Appendix: Desorption through a mobile precursor

Conventions. θ is the fraction of chemisorption sites that are occupied, and σ is the number of precursor molecules per chemisorption site. The rate r counts molecules leaving for the gas per site and unit time. A dot marks a time derivative, ln is the natural logarithm, and kB is the Boltzmann constant.

Premises. A chemisorbed molecule enters the precursor with rate constant kp and vacates its site. A precursor molecule desorbs with rate constant kd. It moves over filled and empty sites alike and samples them evenly, so that it rechemisorbs with rate constant ka(1 − θ). The rate constants do not depend on coverage, precursor molecules do not interact, and no molecule returns from the gas.

Problem 1. The rate from two balances

Write the balances for θ and σ. Find r when the precursor population is steady.

Solution. Chemisorbed molecules are lost to the precursor and regained from it:

θ̇ = −kp θ + ka(1 − θ)σ.

The precursor gains what the chemisorbed layer loses, and it also loses molecules to the gas:

σ̇ = kp θ − ka(1 − θ)σ − kd σ.

With D = kd + ka(1 − θ), the second balance reads σ̇ = D(σs − σ), where

σs = kp θ/D

is the steady population. Desorption takes place from the precursor, so r = kd σs. Dividing numerator and denominator by kd gives

r = kp θ/[1 + K(1 − θ)], K = ka/kd.

Problem 2. The condition for a steady precursor

Coverage falls during desorption, so σs drifts. Find the small parameter that justifies setting σ = σs and −θ̇ = r.

Solution. The drift of σs with coverage is

ε = dσs/dθ = kp(kd + ka)/D².

If the layer starts without precursor molecules, σ approaches σs within a time of order 1/D. This filling takes the fraction σs/θ = kp/D from the chemisorbed layer. Because D ≤ kd + ka, that fraction is at most ε.

Afterwards σ lags behind σs. From σ̇ = D(σs − σ), with σ̇ ≈ εθ̇ ≈ −εr, the population to first order in ε is

σ ≈ σs + εr/D = σs(1 + εkd/D).

Since kd ≤ D, the relative correction is at most ε. The sum of the two balances is θ̇ + σ̇ = −kd σ. Its left side is (1 + ε)θ̇ to the same order, so −θ̇ differs from r by a relative amount of order ε. The condition is therefore ε ≪ 1, which is the precise meaning of a short-lived precursor here.

Problem 3. Excursions per desorbed molecule

Hold θ fixed. How many times, on average, does a molecule enter the precursor before it desorbs?

Solution. Each excursion ends in rechemisorption with probability

w = ka(1 − θ)/D = q/(1 + q), q = K(1 − θ),

and in desorption with probability 1 − w. The chance that desorption ends excursion number m is (1 − w)wᵐ⁻¹. The mean number of excursions is

Σ m(1 − w)wᵐ⁻¹ = 1/(1 − w) = 1 + q, with m = 1, 2, 3, …

The denominator of r is thus the mean number of excursions needed for one desorption. Molecules enter the precursor at the rate kp θ, and one entry in 1 + q leads to the gas.

Problem 4. Dependence on coverage

Find the apparent order n = ∂ln r/∂ln θ at fixed temperature, and the form of r when ka(1 − θ) ≫ kd.

Solution. Differentiating ln r = ln kp + ln θ − ln[1 + K(1 − θ)] gives

n = 1 + Kθ/[1 + K(1 − θ)] = (1 + K)/[1 + K(1 − θ)].

For K → 0 the order is 1. For K > 0 and θ > 0 it exceeds 1, because a falling coverage opens sites that recapture the precursor.

When ka(1 − θ) ≫ kd, which means q ≫ 1, the 1 in the denominator of r drops out:

r ≈ (kp kd/ka) θ/(1 − θ), n ≈ 1/(1 − θ).

The condition involves the empty fraction. At any finite K it fails as θ approaches 1, where the full expression gives r = kp.

Problem 5. Apparent activation energy

Let kp = νp exp(−Ep/kBT), kd = νd exp(−Ed/kBT) and ka = νa exp(−Ea/kBT), with prefactors independent of temperature. Find Eapp = −∂ln r/∂(1/kBT) at fixed θ, and relate its limit to the energy levels of the molecule.

Solution. Write b = 1/kBT. Then q = (νa/νd)(1 − θ) exp[b(Ed − Ea)], and so ∂q/∂b = (Ed − Ea)q. Hence

Eapp = Ep + (Ed − Ea) q/(1 + q) = Ep + w(Ed − Ea).

The recapture probability w interpolates between two limits. Without recapture Eapp = Ep. For q ≫ 1

Eapp ≈ Ep + Ed − Ea.

For the levels, put the zero of energy at the free molecule and let the chemisorbed state lie at −Q. Suppose that precursor desorption has no barrier beyond the depth of the precursor well, so that the precursor lies at −Ed. Suppose also that entry into the precursor and rechemisorption cross the same transition state. Its energy is −Q + Ep seen from the chemisorbed side and −Ed + Ea seen from the precursor. Equating the two gives

Q = Ep + Ed − Ea.

Under these premises the apparent energy in the limit of strong recapture is the depth of the chemisorption well.

Problem 6. Time to empty the layer at constant temperature

Find the time t in which the coverage falls from θ₁ to θ₂.

Solution. Separating variables in −θ̇ = r gives

kp t = ∫ [1 + K(1 − θ)]/θ dθ, taken from θ₂ to θ₁.

The integrand is (1 + K)/θ − K, so that

t = (1/kp) ln(θ₁/θ₂) + (K/kp)[ln(θ₁/θ₂) − (θ₁ − θ₂)].

The first term is the time without recapture. The second is the delay caused by recapture. It is positive, since (1 − θ)/θ is positive for 0 < θ < 1.

Problem 7. A model of molecular CO on Ni(111)

CO desorbs from the (111) face of a nickel contact at 450 K. In the model the molecule stays intact and follows the premises above. All kinetic parameters are assumed: a common prefactor νp = νd = νa = 10¹³ s⁻¹, and energies Ep = 1.2 eV, Ed = 0.25 eV and Ea = 0.1 eV. The coverage θ refers to the chemisorption sites of the model. Find the rate, the apparent order and the apparent energy at θ = 0.8, 0.5 and 0.2, and the time to go from the first coverage to the last.

Solution. The rate constants are

kp = 0.364 s⁻¹
kd = 1.59 × 10¹⁰ s⁻¹
ka = 7.59 × 10¹¹ s⁻¹

and their ratio is K = ka/kd = 47.9.

First the steady state is checked. By Problem 2, ε grows with θ, so its largest value in this range belongs to θ = 0.8. There ε = 1.0 × 10⁻¹¹, and the condition ε ≪ 1 is met.

Problems 1, 4 and 5 then give:

θ = 0.8: q = 9.57, r = 0.0275 s⁻¹, n = 4.62, Eapp = 1.336 eV
θ = 0.5: q = 23.9, r = 0.00729 s⁻¹, n = 1.96, Eapp = 1.344 eV
θ = 0.2: q = 38.3, r = 0.00185 s⁻¹, n = 1.24, Eapp = 1.346 eV

The limiting law of Problem 4 has the rate (kp/K)θ/(1 − θ), which exceeds the full rate by the fraction 1/q. This excess is 10 % at θ = 0.8 and 2.6 % at θ = 0.2. The limiting apparent energy is Ep + Ed − Ea = 1.35 eV. The three values of Eapp lie between Ep and this limit and approach it as sites become free.

The full rate levels off near kp as the layer approaches full coverage, whereas the limiting law keeps rising. Both are plotted against the empty fraction 1 − θ at 450 K with the assumed parameters, together with the rate kp θ without recapture. The two simple laws cross at q = 1, where 1 − θ = 0.0209, and the full rate passes from one to the other around this point.

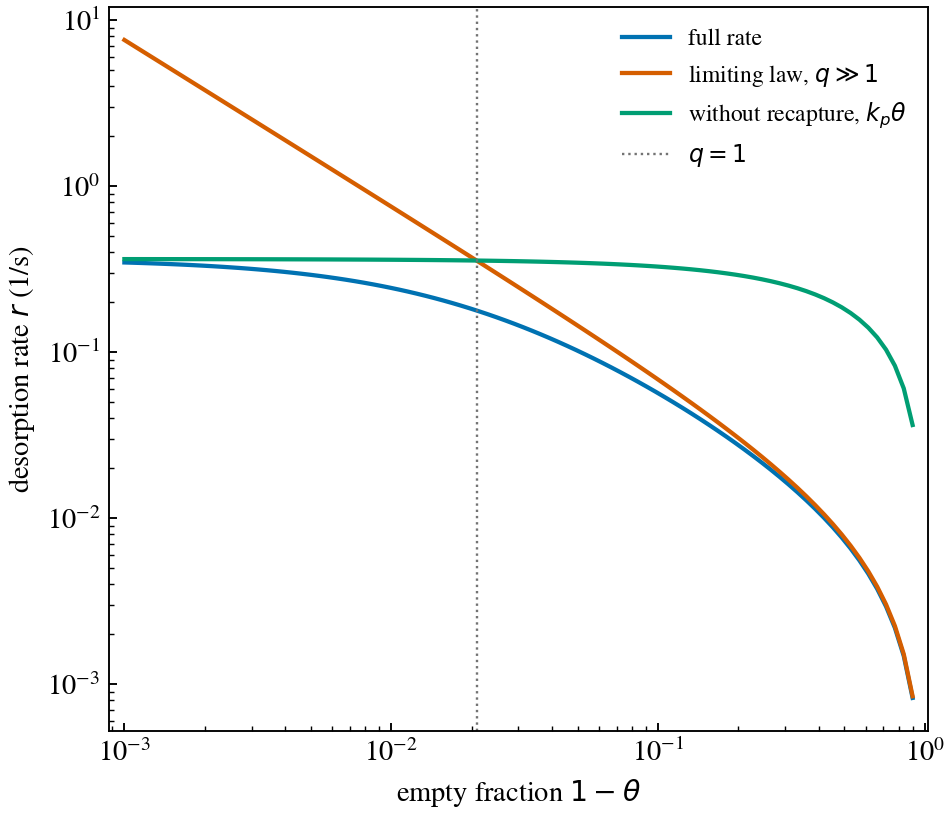

By Problem 6, the fall from θ = 0.8 to θ = 0.2 takes 107 s. Without recapture it would take 3.81 s. The model layer therefore empties 28.1 times more slowly than the rate constant kp alone would give.

These numbers belong to the model with its assumed parameters. Within the stated premises, the result they illustrate is

r = kp θ/[1 + (ka/kd)(1 − θ)],

with r proportional to θ/(1 − θ) at fixed temperature and Eapp = Ep + Ed − Ea in the limit ka(1 − θ) ≫ kd.